# Coherence limit set by oscillator white frequency noise

I want the Ramsey decay time of a silicon spin qubit when the only fluctuating quantity is the phase of the microwave source. The target is a formula that takes a phase-noise reading at one offset frequency and returns a time. Most of the work is in the factors of two and $\pi$, so I fix the conventions first and later check the result by a second route.

## Premises and conventions

1. The spin has a constant angular frequency $\omega_q$. It has no relaxation and no dephasing of its own.
2. The source has constant amplitude and delivers $\cos\theta(t)$ with $\theta(t)=\omega_0t+\varphi(t)$. Phases are in radians, treated as pure numbers.
3. The frequency deviation $\nu(t)=\dot\varphi(t)/2\pi$ is a stationary Gaussian process with zero mean.
4. The pulses are ideal rotations about axes defined by the source. Their duration is neglected against the free evolution time $t$.
5. $S_\nu(f)$ is the one-sided spectral density of $\nu$, so that
$$\langle\nu(t'+\tau)\nu(t')\rangle=R_\nu(\tau)=\int_0^\infty S_\nu(f)\cos(2\pi f\tau)\,df .$$
6. Since $\nu=\dot\varphi/2\pi$, a phase component at offset $f$ has a frequency amplitude $f$ times as large. I therefore define the one-sided phase density as $S_\varphi(f)=S_\nu(f)/f^2$. This definition stays usable when $\varphi$ itself is not stationary.
7. The single-sideband phase noise is $\mathcal L(f)=S_\varphi(f)/2$, in $\mathrm{Hz}^{-1}$. A level $\ell$ in dBc/Hz means $\mathcal L=10^{\ell/10}\,\mathrm{Hz}^{-1}$.

The half in premise 7 can be traced to a single weak tone. For $\varphi=\beta\sin(2\pi f_mt)$ the first sideband on either side has amplitude $J_1(\beta)$ relative to the unmodulated carrier. For $\beta\to0$ its relative power is $J_1^2(\beta)\to\beta^2/4$. The mean square phase is $\beta^2/2$. One sideband thus carries half of the mean square phase.

The noise law I study is
$$\mathcal L(f)=\frac{K}{f^2},\qquad K\ \text{in Hz}.$$
Premises 6 and 7 then give
$$\tfrac12S_\nu(f)=\tfrac12f^2S_\varphi(f)=f^2\mathcal L(f)=K .$$
The frequency noise is white, and half its one-sided density is $K$.

## From source phase to Ramsey signal

In the laboratory frame I write
$$H=\frac{\hbar\omega_q}{2}\sigma_z+\hbar\Omega(t)\cos\theta(t)\,\sigma_x .$$
I go to the frame that follows the actual, noisy source phase: $|\psi'\rangle=e^{i\theta\sigma_z/2}|\psi\rangle$. The time derivative of this transformation adds $-\hbar\dot\theta\sigma_z/2$, and $\sigma_x$ turns into $\sigma_x\cos\theta-\sigma_y\sin\theta$. I make the rotating-wave approximation, which drops the terms oscillating at $2\theta$. Then $\cos^2\theta$ becomes $1/2$, $\cos\theta\sin\theta$ becomes zero, and
$$H'=\frac{\hbar}{2}\left(\omega_q-\omega_0-\dot\varphi\right)\sigma_z+\frac{\hbar\Omega(t)}{2}\sigma_x .$$

In this frame the pulse axis is fixed. The source noise has moved entirely into the detuning, with a minus sign. During free evolution the spin turns about $z$ by
$$\chi=\int_0^t(\omega_q-\omega_0-\dot\varphi)\,dt'=\delta\,t-\Delta\varphi,$$
with $\delta=\omega_q-\omega_0$ and $\Delta\varphi=\varphi(t)-\varphi(0)$. The initial phase of the source cancels, and the increment remains.

The Ramsey sequence is a $\pi/2$ rotation about $x$, free evolution, and another $\pi/2$ rotation about $x$:
$$U=R\begin{pmatrix}e^{-i\chi/2}&0\\0&e^{i\chi/2}\end{pmatrix}R,\qquad R=\frac{1}{\sqrt2}\begin{pmatrix}1&-i\\-i&1\end{pmatrix}.$$
The off-diagonal element is
$$U_{10}=-\frac i2\left(e^{-i\chi/2}+e^{i\chi/2}\right)=-i\cos\frac{\chi}{2}.$$
The probability of finding the spin flipped is therefore
$$P=\cos^2\frac{\chi}{2}=\frac12\left[1+\cos(\delta t-\Delta\varphi)\right].$$

## Average over repetitions

$\Delta\varphi=2\pi\int_0^t\nu\,dt'$ is linear in a Gaussian process with zero mean, so it is itself Gaussian with zero mean. I call its variance $V(t)$. I expand
$$\cos(\delta t-\Delta\varphi)=\cos\delta t\,\cos\Delta\varphi+\sin\delta t\,\sin\Delta\varphi .$$
The sine average vanishes because the distribution is even. The cosine average is the Gaussian integral
$$\langle\cos\Delta\varphi\rangle=\int_{-\infty}^{\infty}\frac{e^{-\frac12x^2/V}}{\sqrt{2\pi V}}\cos x\,dx=e^{-V/2}.$$
Hence
$$\langle P\rangle=\frac12\left[1+e^{-V(t)/2}\cos\delta t\right].$$
What remains is the variance of the phase increment.

## The variance, with white noise as a limit

White noise has infinite total power, so I start from a frequency noise with a finite correlation time $1/b$:
$$R_\nu(\tau)=\frac{Kb}{2}e^{-b|\tau|}.$$
Inverting the cosine transform of premise 5 gives its one-sided density,
$$S_\nu(f)=4\int_0^\infty R_\nu(\tau)\cos(2\pi f\tau)\,d\tau=\frac{2Kb^2}{b^2+(2\pi f)^2}.$$
At every fixed $f$ half of this density tends to $K$ as $b\to\infty$, which is the white level I need.

The variance is a double integral over the correlation function. The integrand depends on the time difference alone, and a difference $\tau$ occurs with weight $t-\tau$ on each side of the diagonal:
$$V_b(t)=4\pi^2\int_0^t\!\!\int_0^tR_\nu(t_1-t_2)\,dt_1dt_2=8\pi^2\int_0^t(t-\tau)R_\nu(\tau)\,d\tau .$$
Inserting the exponential and integrating by parts,
$$V_b(t)=4\pi^2Kb\int_0^t(t-\tau)e^{-b\tau}d\tau=4\pi^{2}K\left[t-\frac{1-e^{-bt}}{b}\right].$$
In the limit $b\to\infty$,
$$V(t)=4\pi^2Kt .$$
The variance grows linearly in time: the phase diffuses.

The finite-$b$ form also tells me what a high-frequency roll-off does. For $bt\gg1$ the envelope tends to $\exp[-2\pi^{2}K(t-1/b)]$. The decay rate is unchanged, and the curve is shifted in time by $1/b$.

## Result

With $V/2=2\pi^2Kt$ the Ramsey signal is
$$\langle P\rangle=\frac12\left[1+e^{-t/T}\cos\delta t\right],$$
$$\boxed{T=\frac{1}{2\pi^{2}K}=\frac{1}{2\pi^2f^2\mathcal L(f)}}$$
Any offset $f$ at which $\mathcal L=K/f^2$ gives the same $T$. In decibels,
$$T=\frac{10^{-\ell/10}\,\mathrm{Hz}}{2\pi^2f^2},$$
so a level lower by 10 dB at the same offset makes $T$ ten times longer. 

## Which offsets contribute

I now do the same variance in the frequency domain, which checks the factor and shows which part of the noise spectrum matters. Integrating $\cos[2\pi f(t_1-t_2)]$ over the square $0<t_1,t_2<t$ gives
$$\left|\int_0^te^{2\pi ift'}dt'\right|^2=\frac{\sin^2(\pi ft)}{(\pi f)^2}.$$
Therefore
$$V(t)=4\int_0^\infty S_\nu(f)\frac{\sin^2(\pi ft)}{f^2}\,df=8\pi Kt\int_0^\infty\frac{\sin^2u}{u^2}\,du,\qquad u=\pi ft .$$
With $\mathrm{Si}(x)=\int_0^x(\sin y/y)\,dy$, integration by parts gives
$$\int_0^{u}\frac{\sin^2u'}{u'^2}\,du'=\mathrm{Si}(2{u})-\frac{\sin^2u}{u}.$$
For $u\to\infty$ this tends to $\pi/2$, and $V=4\pi^2Kt$ is recovered.

The fraction of the variance that comes from offsets below $f$ is
$$G(u)=\frac2\pi\left[\mathrm{Si}(2{u})-\frac{\sin^2u}{u}\right],\qquad u=\pi ft .$$
The scale is set by $1/t$. A reading far above $1/t$ thus fixes $T$ through the premise that the $1/f^2$ law continues down to the offsets that carry the variance.

## Check against the carrier line shape

The formula should also return the sidebands I began with. The normalised complex carrier $z=e^{i\varphi}$ has the correlation function
$$\langle z(t'+\tau)z^*(t')\rangle=e^{-V(|\tau|)/2}=e^{-|\tau|/T}.$$
Its Fourier transform is the power per hertz at signed offset $f$, divided by the total power:
$$2\int_0^\infty e^{-\tau/T}\cos(2\pi f\tau)\,d\tau=T\,\frac{2}{1+(2\pi fT)^2}=\frac{K}{f^2+(\pi K)^2}.$$
For $f\gg\pi K$ this is $K/f^2$, equal to $\mathcal L(f)$. A wrong factor in $T$ would have spoiled this agreement. Close to the carrier, $\mathcal L$ as defined from $S_\varphi$ keeps growing, while the power spectrum saturates. The full width at half maximum of the line is
$$\Delta f=2\pi K=\frac{1}{\pi T}.$$

## An echo does not remove this noise

I insert an ideal $\pi$ rotation about $x$ at $t/2$. It reverses the sense of the $z$ rotation, so the signal depends on $\chi_2-\chi_1$, the difference of the angles from the two halves. The constant detuning cancels. The noise part is $-(a_2-a_1)$, where $a_1$ and $a_2$ are the source phase increments in the two halves. From
$$(a_2-a_1)^2=2a_1^2+2a_2^2-(a_1+a_2)^2$$
and stationarity of $\nu$,
$$V_{\rm echo}(t)=2\left[V(t/2)+V(t/2)\right]-V(t)=8\pi^2Kt-4\pi^2Kt=4\pi^2Kt .$$
The echo amplitude decays with the same $T$, measured in total free evolution time. Increments in separate intervals are uncorrelated for white frequency noise, so reversing the sign of one of them leaves the variance unchanged.

## Effect of frequency multiplication

An ideal multiplier of factor $N$ gives $\varphi_{\rm out}=N\varphi_{\rm in}$. Spectral densities scale with the square, so
$$K_{\rm out}=N^2K_{\rm in},\qquad \ell_{\rm out}=\ell_{\rm in}+20\log_{10}N .$$
The $K$ in the boxed result belongs to the signal that drives the spin. If the level is specified at the multiplier output, the $20\log_{10}N$ is already in it and must not be added again.

## Numerical illustration: a 40 GHz multiplied source

The source is specified at its 40 GHz output with −95 dBc/Hz at an offset of 1 MHz. I take the $1/f^2$ law to hold at all offsets, as in the derivation.

**Diffusion constant.** In linear units $\mathcal L=$ 3.16 × 10⁻¹⁰ Hz⁻¹, so
$$K=f^2\mathcal L(f)$$
equals 316 Hz. At the specified offset the correction $(\pi K/f)^2$ from the line shape is 9.9 × 10⁻⁷, so reading the level as relative sideband power gives the same $K$ to that relative accuracy.

The phase noise $\mathcal L(f)=K/f^2$ is compared here with the normalised power spectrum of the carrier, $K/[f^2+(\pi K)^2]$, both for $K=$ 316 Hz. Far above $\pi K=$ 0.993 kHz the two curves coincide. Towards smaller offsets they separate: $\mathcal L$ keeps growing, while the power spectrum levels off.

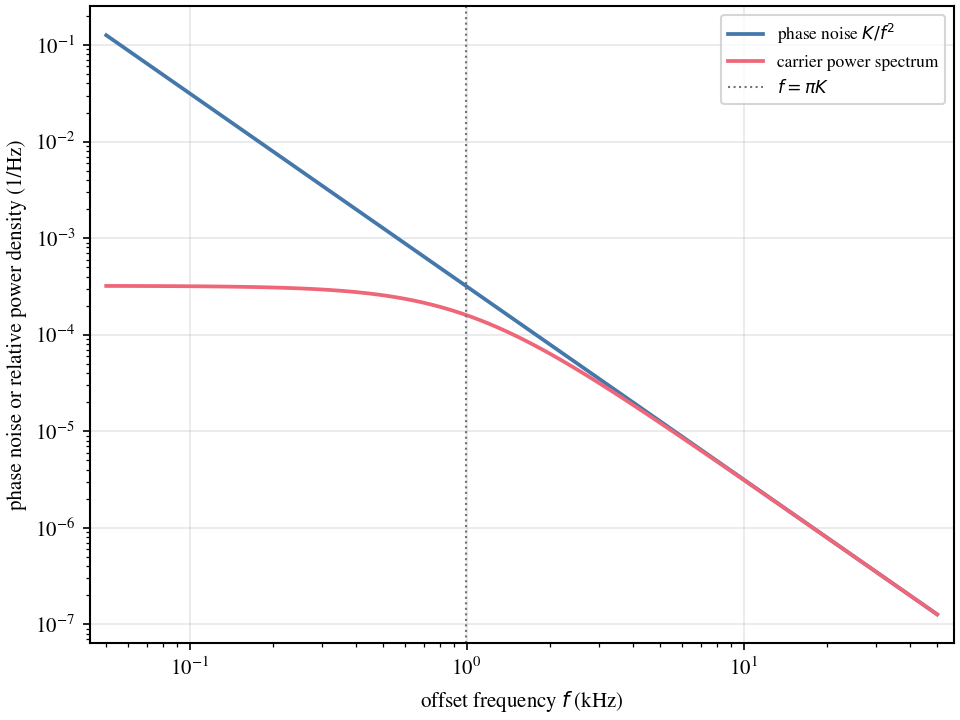

**Coherence limit.** The boxed formula gives

**$T$ = 160 µs.**

The corresponding carrier linewidth is $\Delta f=$ 1.99 kHz. The Ramsey contrast has dropped by 1 percent after $-T\ln(1-p)$, with $p$ the fractional loss, which is 1.61 µs.

**Where the variance comes from.** For $t=T$, half of the phase variance comes from offsets below 1.69 kHz, found from $G(u)=1/2$. Offsets above 1 MHz contribute 0.063 percent. The value of $T$ therefore rests on the extrapolation of the $1/f^2$ law from the specified offset down to the kilohertz range.

**Level needed for a longer limit.** Solving the boxed formula for $\mathcal L$ with a target of $T=$ 1 ms gives -103.0 dBc/Hz at the same offset, which is 8.0 dB below the specified level.

**Referred to the multiplier input.** For an assumed ideal multiplication by 4, the input runs at 10 GHz and its level at the same offset is -107.0 dBc/Hz. Putting this input level into the formula without the factor $N^2$ would give 2.56 ms, too long by a factor of 16. The spin driven at 40 GHz has the limit of 160 µs.